Does the bond stretch? The rigid-rotor assumption in an optical centrifuge

An optical centrifuge is a linearly polarised light field whose polarisation direction turns faster and faster. A linear molecule caught by it is spun up. Two results describe the process for a rigid rotor with moment of inertia I:

(1) Trapping requires Iβ < U₀, where β is the angular acceleration of the polarisation and U₀ the depth of the light-induced potential.
(2) At angular frequency Ω the rotor has climbed to J ≈ IΩ/ħ.

Both contain I as a constant. This guide finds where that enters, lets the bonds stretch, and derives the first correction to each result. Cover the lines after each "Predict" until you have an answer.

CONVENTIONS AND MODEL

The molecule is a model of CS₂: a linear, symmetric S–C–S rotor with the carbon at the centre of mass. Each outer atom has mass m = 32 amu. The bond length at rest is an assumed r₀ = 1.5 Å, and each bond is a harmonic spring with an assumed force constant k = 800 N/m. The two springs are not coupled to each other, and vibrational zero-point motion is left out.

The polarisation starts at rest and reaches 3 turns per picosecond in 50 ps at constant β. Ω is its angular frequency in radians per unit time. The rotor turns in the plane in which the polarisation turns. The polarisabilities along and across the axis do not depend on r, so the light exerts a torque but does not pull on the bonds.

STEP 1. WHERE RIGIDITY ENTERS THE TRAPPING CONDITION

Let φ be the angle of the molecular axis minus the angle of the polarisation. For a field of amplitude E₀, averaging over the optical cycle gives the angle-dependent energy

−U₀ cos²φ, with U₀ = Δα E₀²/4,

where Δα = α∥ − α⊥ > 0. Its torque is −U₀ sin 2φ. The axis has angular acceleration β + φ̈, so for constant I

I(β + φ̈) = −U₀ sin 2φ.

This is motion in the effective potential V(φ) = −U₀ cos²φ + Iβφ.

Predict: for which β does V have wells?

A stationary point needs sin 2φ = −Iβ/U₀. If Iβ < U₀, this has a solution with cos 2φ > 0, where V″ = 2U₀ cos 2φ is positive: a well, with the molecule lagging behind the field. If Iβ = U₀, the well has merged with the barrier into an inflection point. If Iβ > U₀, there is no stationary point. Hence the condition Iβ < U₀.

Rigidity entered when the rate of change of angular momentum was written as I times the angular acceleration. If I grows during the sweep, a further term appears.

STEP 2. WHERE RIGIDITY ENTERS THE FINAL J

A linear polarisation turning at Ω is the sum of two circular components of opposite handedness, at optical frequencies ω₀ + Ω and ω₀ − Ω. Absorbing a photon from the first and emitting one into the second gives the molecule the energy 2ħΩ and drives J → J + 2.

For a rigid rotor E(J) = BJ(J + 1), with B = ħ²/(2I). The resonance is therefore

2ħΩ = B(4J + 6), or J + 3/2 = IΩ/ħ.

Predict: if every transition passed by the sweep is made, which J does the molecule end in?

The last transition passed starts at or below the resonant J and ends above it, by at most 2. So the final J lies above IΩ/ħ − 3/2 and does not exceed IΩ/ħ + 1/2. This is the precise content of J ≈ IΩ/ħ.

Here rigidity entered through the level formula: one value of B was used for every J.

STEP 3. LET THE BONDS STRETCH

Let the bond length r follow the rotation quasi-statically, so that the spring supplies the centripetal force on each outer atom:

k(r − r₀) = m r Ω².

Predict: which dimensionless number controls the stretch?

Solving for r gives

r = r₀/(1 − x), with x = mΩ²/k and x < 1.

The moment of inertia is 2mr², with rest value I₀ = 2mr₀². The angular momentum becomes

L = 2mr²Ω = I₀Ω/(1 − x)² = I₀Ω(1 + 2x + …).

The first relative correction to L is 2x. The bond length r₀ has cancelled from it. At fixed Ω, a larger moment of inertia due to longer bonds leaves the relative correction unchanged, while heavier outer atoms or softer bonds raise it.

STEP 4. CHECK IT ON THE QUANTUM LADDER

The same correction must appear in the level spacings. At fixed angular momentum L, the energy of the stretched rotor is

L²/(4mr²) + k(r − r₀)².

Near r₀ the first term pushes outward with the generalised force F = L²/(2mr₀³). For a small stretch s = r − r₀, minimising −Fs + ks² gives s = F/(2k) and lowers the energy by F²/(4k). With L² = ħ²J(J + 1), the levels to this order are

E(J) = BJ(J + 1) − DJ²(J + 1)²,
B = ħ²/(4mr₀²), D = ħ⁴/(16m²kr₀⁶).

Predict: does the new term raise or lower the J reached at a given Ω?

It brings the levels closer together, so a given 2ħΩ matches a transition higher up the ladder. J rises. To find by how much, write y = J + 3/2. The difference E(J + 2) − E(J) then gives

ħΩ = 2By − D(4y³ + 3y).

Without D the solution is y₀ = ħΩ/(2B) = I₀Ω/ħ. Put y = y₀ + δ and keep terms of first order in D:

δ = D(4y₀³ + 3y₀)/(2B).

The ratio of the second term to the first is 3/(4y₀²). The first term alone gives δ/y₀ = 2Dy₀²/B. Inserting D/B = ħ²/(4mkr₀⁴) and y₀ = 2mr₀²Ω/ħ turns this into 2mΩ²/k = 2x, the classical result of Step 3.

The corrected resonance is therefore, for y₀² much larger than 1,

J + 3/2 = (I₀Ω/ħ)(1 + 2mΩ²/k).

STEP 5. THE TRAPPING CONDITION CHANGES MORE

The light must now supply the torque dL/dt, with L from Step 3. Let the molecule follow the field quasi-statically: φ̇ is dropped beside Ω, and φ̈ beside β.

Predict: is the relative correction to the required torque also 2x?

It is larger. The correction to L grows as Ω³, and differentiating Ω³ brings down a factor 3:

dL/dt = β dL/dΩ = I₀β(1 + 3x)/(1 − x)³ = I₀β(1 + 6x + …).

The light can supply at most U₀. A balance angle inside a well therefore requires

I₀β(1 + 6mΩ²/k) < U₀.

For a rigid rotor the condition is the same throughout the sweep. For a stretching rotor it tightens as Ω grows, and it is strictest at the end.

STEP 6. HOW LARGE IS IT FOR THE MODEL ROTOR?

Begin with the control number. At the end of the sweep x = 0.0236.

Final J:
Rigid value of J + 3/2: 427.4
Shift δ from stretching: 20.2
Relative shift: 4.72 %

Since each step raises J by 2, the shift corresponds to 10.1 further steps on the ladder. The term 3y₀ in δ is a fraction 4.1 × 10⁻⁶ of the term 4y₀³.

The closed form of Step 3 shows what the first correction leaves out. It gives a relative increase of L of 4.89 %, against 4.72 % from 2x alone.

Predict: how large was the shift in J when the polarisation had reached one third of its final frequency?

The relative shift goes as Ω² and y₀ goes as Ω, so the shift in J goes as Ω³. At one third of the final frequency it was smaller by a factor of 27, which makes it 0.747. The stretching correction to J builds up mainly late in the sweep.

Trapping:
The torque needed by the rigid rotor is I₀β = 5.63 meV. At the end of the sweep the stretching rotor needs 6.42 meV, an increase of 14.2 %.

To turn this into a field, take an assumed polarisability anisotropy of 10 Å³ as a polarisability volume, which is multiplied by 4πε₀ to obtain Δα. Setting U₀ equal to the required torque gives the threshold amplitudes:

Rigid rotor: E₀ = 1.80 V/nm
Stretching rotor, end of sweep: E₀ = 1.92 V/nm

A large anisotropy lowers both thresholds through the factor 1/√Δα. It cancels from their ratio √(1 + 6x), so it does not reduce the relative correction.

STEP 7. A CASE WHERE THE TWO MODELS DISAGREE

Choose the field so that U₀ = 1.1 I₀β. The rigid condition is met at every Ω.

Predict: what happens to the stretching rotor?

In the first correction its balance ends when 1 + 6mΩ²/k = U₀/(I₀β), that is, at

Ω = √[k(U₀/(I₀β) − 1)/(6m)].

For the model rotor this is 2.52 turns per picosecond, below the final 3. The rigid model has a well up to the end of the sweep, while the quasi-static stretching model loses its balance angle before the end.

The torque needed by the stretching rotor starts at the rigid value, rises ever more steeply and crosses the available U₀ at 2.52 turns per picosecond, while the rigid rotor stays below U₀ throughout. The torques are plotted in units of I₀β against the rotation frequency of the polarisation, using the first correction, with m = 32 amu, k = 800 N/m and U₀ = 1.1 I₀β held fixed.

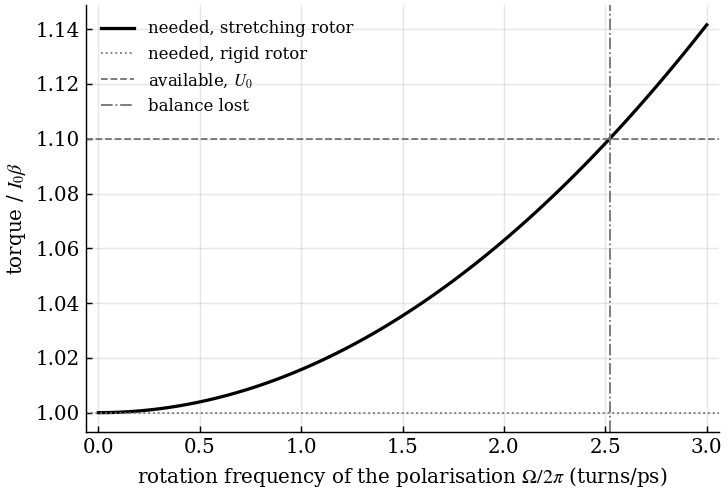

WHAT TO KEEP

Rigidity means setting mΩ²/k to zero. Restoring it to first order multiplies the angular momentum at a given Ω by 1 + 2mΩ²/k, and the torque needed for trapping by 1 + 6mΩ²/k. The molecule ends higher on the ladder than the rigid formula says, and it needs a stronger field to get there. These results rest on harmonic, uncoupled bonds, polarisabilities independent of r, and quasi-static following of both the bond length and the angle.